COLLECTIVE DECAY SPECTRUM OF AN INFINITE ATOMIC CHAIN

An excitation shared coherently by a chain of atoms can decay faster or slower than an excitation on one atom, or not at all. The rate depends on the phase step between neighbours. This guide derives that dependence. At each "Predict" line, stop and write down your answer before reading on.

1. Premises and conventions

• Identical two-level atoms sit at fixed points r_j = j d ẑ, where j runs over all integers and d is the spacing. The surroundings are vacuum.
• The transition frequency is ω₀ = ck, so k = 2π/λ. Each atom is a point dipole with the same real transition dipole p p̂, where p̂ is a unit vector. "Parallel" means p̂ = ẑ and "perpendicular" means p̂ = x̂.
• The chain holds one excitation, and c_j is its amplitude on atom j in the frame rotating at ω₀.
• The field is eliminated in the rotating-wave and Born–Markov approximations, with retardation in the evolution of the amplitudes neglected. The single-atom frequency shift is absorbed in ω₀.

Until a photon is emitted, these premises give

i dc_j/dt = Σ_l (J_jl − iΓ_jl/2) c_l.   (1)

Here J_jl is the real coherent coupling, with J_jj = 0, and Γ_jl is the decay matrix. For field modes with wavevector κ, real polarisation vector e_s and quantisation volume V,

Γ_jl = 2π Σ_(κ,s) [ω_κ/(2ħε₀V)] p² (p̂·e_s)² exp[iκ·(r_j − r_l)] δ(ω_κ − ω₀).   (2)

The diagonal element Γ_jj = Γ is the decay rate of one isolated atom.

2. Bloch modes diagonalise the problem

Both couplings depend on j and l through s = j − l alone, and both are even in s.

Predict: which amplitudes c_l solve (1) for a translation-invariant matrix?

Plane waves do. Put c_l = A(t) exp(iqdl). For any coupling X_(j−l),

Σ_l X_(j−l) exp(iqdl) = exp(iqdj) Σ_s X_s exp(−iqds).

The sum on the right no longer contains j, so (1) becomes one equation:

i dA/dt = [J(q) − iΓ(q)/2] A,

J(q) = Σ_s J_s exp(−iqds),   Γ(q) = Σ_s Γ_s exp(−iqds).   (3)

Because J_s and Γ_s are real and even, J(q) and Γ(q) are real. Therefore |A|² decays as exp[−Γ(q)t], and Γ(q) is the decay rate of the mode.

Replacing q by q + 2π/d leaves every amplitude unchanged, so it suffices to take −π/d ≤ q ≤ π/d, the first Brillouin zone.

The sums need a convergence condition. With ξ = kd|s|, J_s is a combination of cos ξ/ξ, sin ξ/ξ² and cos ξ/ξ³. By Dirichlet's test its sum converges when neither (k + q)d nor (k − q)d is a multiple of 2π. We therefore exclude the isolated points where |q + g| = k for some g = 2πm/d with m an integer. These points are called light lines.

3. The decay matrix as an integral over directions

Let n be the unit vector along κ. The two polarisation vectors and n form an orthonormal set, so

Σ_s (p̂·e_s)² = 1 − (n·p̂)².

Replace the mode sum by V/(2π)³ ∫κ² dκ ∫dΩ. With κ = ω/c, the delta function sets ω = ω₀ and the radial factors combine to k³:

Γ_jl = [p²k³/(8π²ħε₀)] ∫dΩ [1 − (n·p̂)²] exp[ik n·(r_j − r_l)].   (4)

Predict: what does the angular integral give for j = l?

The average of (n·p̂)² over the sphere is 1/3, so the integral is 4π × 2/3 = 8π/3. Hence

Γ = p²k³/(3πħε₀).

Dividing (4) by this rate removes the dipole strength:

Γ_s/Γ = [3/(8π)] ∫dΩ [1 − (n·p̂)²] exp(ikds n_z).   (5)

Write u = n_z = cos θ and let φ be the azimuth. The phase in (5) depends on u alone, so the azimuthal integral acts on the dipole pattern alone.

Parallel dipoles: n·p̂ = u. The azimuthal integral of 1 − u² is 2π(1 − u²).

Perpendicular dipoles: (n·p̂)² = (1 − u²) cos²φ. The azimuthal integral is 2π − π(1 − u²) = π(1 + u²).

Both cases take the form

Γ_s/Γ = ∫ from −1 to 1 of w(u) exp(ikdsu) du,   (6)

w∥(u) = (3/4)(1 − u²),
w⊥(u) = (3/8)(1 + u²).

Each weight integrates to 1, which returns Γ_0 = Γ.

Integration by parts gives the couplings for s ≠ 0, again with ξ = kd|s|:

parallel: Γ_s/Γ = 3 [sin ξ/ξ³ − cos ξ/ξ²],
perpendicular: Γ_s/Γ = (3/2) [sin ξ/ξ + cos ξ/ξ² − sin ξ/ξ³].   (7)

These forms provide a way to test the final result by direct summation.

4. Summing over the lattice

Predict: (6) is a Fourier integral over a finite interval, and (3) sums it over all integers s. What should happen to the continuous variable u?

The sum selects discrete values of u. To show this, define a function of wavenumber,

W(κ) = w(κ/k) for |κ| < k,   W(κ) = 0 for |κ| > k,

where κ now denotes the component along the chain. Form its periodic repetition

S(q) = Σ_g W(q + g),   g = 2πm/d, m any integer.   (8)

S has period 2π/d. Its Fourier coefficient of index s is

C_s = (d/2π) ∫ over the zone of S(q) exp(iqds) dq.

Insert (8). Since gds is a multiple of 2π, exp(iqds) may be replaced by exp[i(q + g)ds] in term g. The shifted zones then cover the whole κ axis once, so

C_s = (d/2π) ∫ from −k to k of w(κ/k) exp(iκds) dκ.

Substitute κ = ku and compare with (6):

C_s = (kd/2π) Γ_s/Γ.   (9)

In each period S consists of finitely many polynomial pieces. By Dirichlet's theorem its Fourier series, summed symmetrically in s, converges to S(q) wherever S is continuous. This covers every q away from the light lines. Thus

S(q) = Σ_s C_s exp(−iqds) = (kd/2π) Γ(q)/Γ.

Solving for the decay rate gives

Γ(q)/Γ = (2π/kd) Σ_g W(q + g).   (10)

This is Poisson summation applied to the decay matrix. Inserting the two weights gives the spectrum:

PARALLEL
Γ∥(q)/Γ = [3π/(2kd)] Σ_g [1 − (q + g)²/k²],

PERPENDICULAR
Γ⊥(q)/Γ = [3π/(4kd)] Σ_g [1 + (q + g)²/k²],   (11)

where both sums run over those g with |q + g| < k.

Each term takes the single-atom angular weight at cos θ = (q + g)/k. A term with |q + g| > k has no real emission angle and contributes nothing.

Predict: for kd = 5 and qd = 2, how many terms survive?

Test |2 + 2πm| < 5. The values m = 0 and m = −1 pass. The value m = 1 gives 2 + 2π > 5, and m = −2 gives 4π − 2 > 5; larger |m| moves further out. Two terms survive.

5. A check that needs no lattice sum

Average (10) over the zone. The pieces of S reassemble into W, so

(d/2π) ∫ over the zone of Γ(q)/Γ dq = (1/k) ∫ from −k to k of W(κ) dκ = ∫ from −1 to 1 of w(u) du = 1.

The mean decay rate over all modes is therefore Γ, for either orientation and any spacing. Coupling redistributes the decay among the modes without changing its mean.

6. Which modes are dark?

Predict: where in the zone can every term of (11) vanish?

Take k < |q| ≤ π/d. The term g = 0 is absent because |q| > k. For g ≠ 0, |g| ≥ 2π/d, and the triangle inequality gives

|q + g| ≥ |g| − |q| ≥ 2π/d − π/d = π/d > k.

Every other term is absent too, so Γ(q) = 0. Such a mode is dark.

Now take |q| < k inside the zone. The term g = 0 is present and positive for both orientations, and no term in (11) is negative. Hence Γ(q) > 0.

An interval of dark modes therefore exists if and only if k < π/d. With k = 2π/λ, this condition is

d < λ/2.   (12)

When (12) holds, the dark part of the zone has width 2(π/d − k) out of a total 2π/d. Its fraction is

1 − kd/π = 1 − 2d/λ.   (13)

The bound on |q + g| also shows that, when (12) holds, no term but g = 0 contributes anywhere in the first zone. The bright spectrum with |q| < k is then

Γ∥(q)/Γ = [3λ/(4d)] (1 − q²/k²),
Γ⊥(q)/Γ = [3λ/(8d)] (1 + q²/k²).   (14)

Predict: what happens to each rate as |q| approaches k from inside?

The parallel rate goes continuously to zero. The perpendicular rate rises to 3λ/(4d), and beyond the light line it is zero. The difference comes from the dipole pattern: a dipole sends no power along its own axis, whereas a perpendicular dipole does radiate along the chain.

7. Numerical illustration: Rb atoms in a lattice

Model Rb atoms in an optical lattice as an infinite chain of the two-level dipoles above, one per site. The assumed transition wavelength is λ = 780 nm, and the lattice spacing is d = 370 nm. The results are those of this model.

First test the dark-mode condition. Half the wavelength is 390 nm, which exceeds d, so a dark interval exists. The dimensionless spacing is

kd = 2πd/λ = 2.98.

The zone edge lies at

(π/d)/k = λ/(2d) = 1.054.

Modes with |q|/k between 1 and this value are dark. By (13) they make up 5.13 percent of the zone.

Predict: at q = 0 all atoms oscillate in phase. Do both orientations then decay faster than a single atom?

Equation (14) gives these rates in units of Γ:

q                          parallel        perpendicular
0                          1.58            0.791
k/2                        1.19            0.988
|q| → k from inside        0               1.58
π/d                        0               0

They do not. At q = 0 the parallel chain decays faster than one atom, while the perpendicular chain decays more slowly. The in-phase parallel mode loses its excitation with a time constant of 0.632 single-atom lifetimes.

The parallel rate falls smoothly to zero at the light line, whereas the perpendicular rate rises towards it and then drops abruptly to zero. The curves show Γ(q)/Γ against q/k from the centre of the zone to its edge, for λ = 780 nm and d = 370 nm. In the narrow interval beyond the light line both orientations are dark.

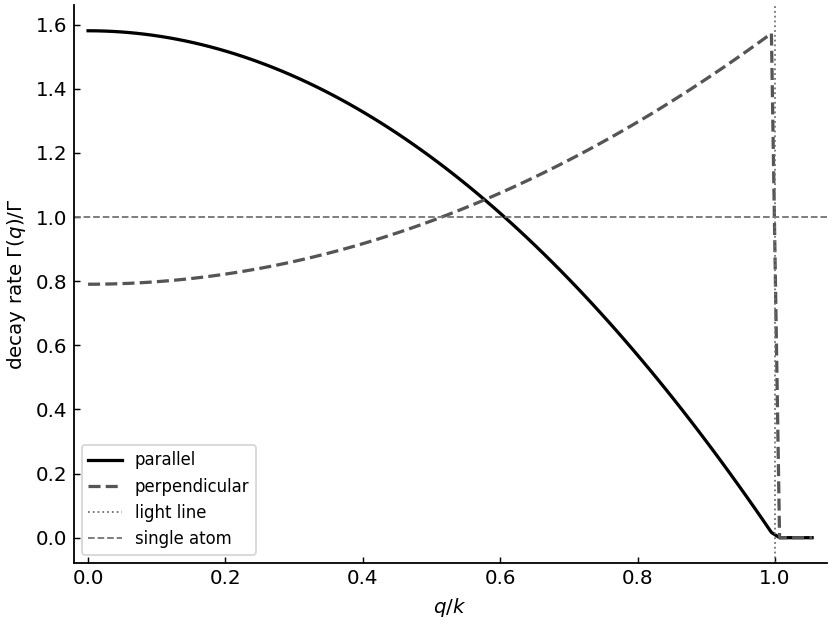

A direct check uses the couplings (7) in the sum (3), with 100 neighbours on each side. At q = k/2 the truncated sum gives Γ(q)/Γ = 1.186 for parallel dipoles, against 1.186 from (14), and 0.9894 for perpendicular dipoles, against 0.9882 from (14).

For this chain, a phase step qd between 2.98 and π radians in magnitude gives a mode that does not decay by photon emission under the stated premises.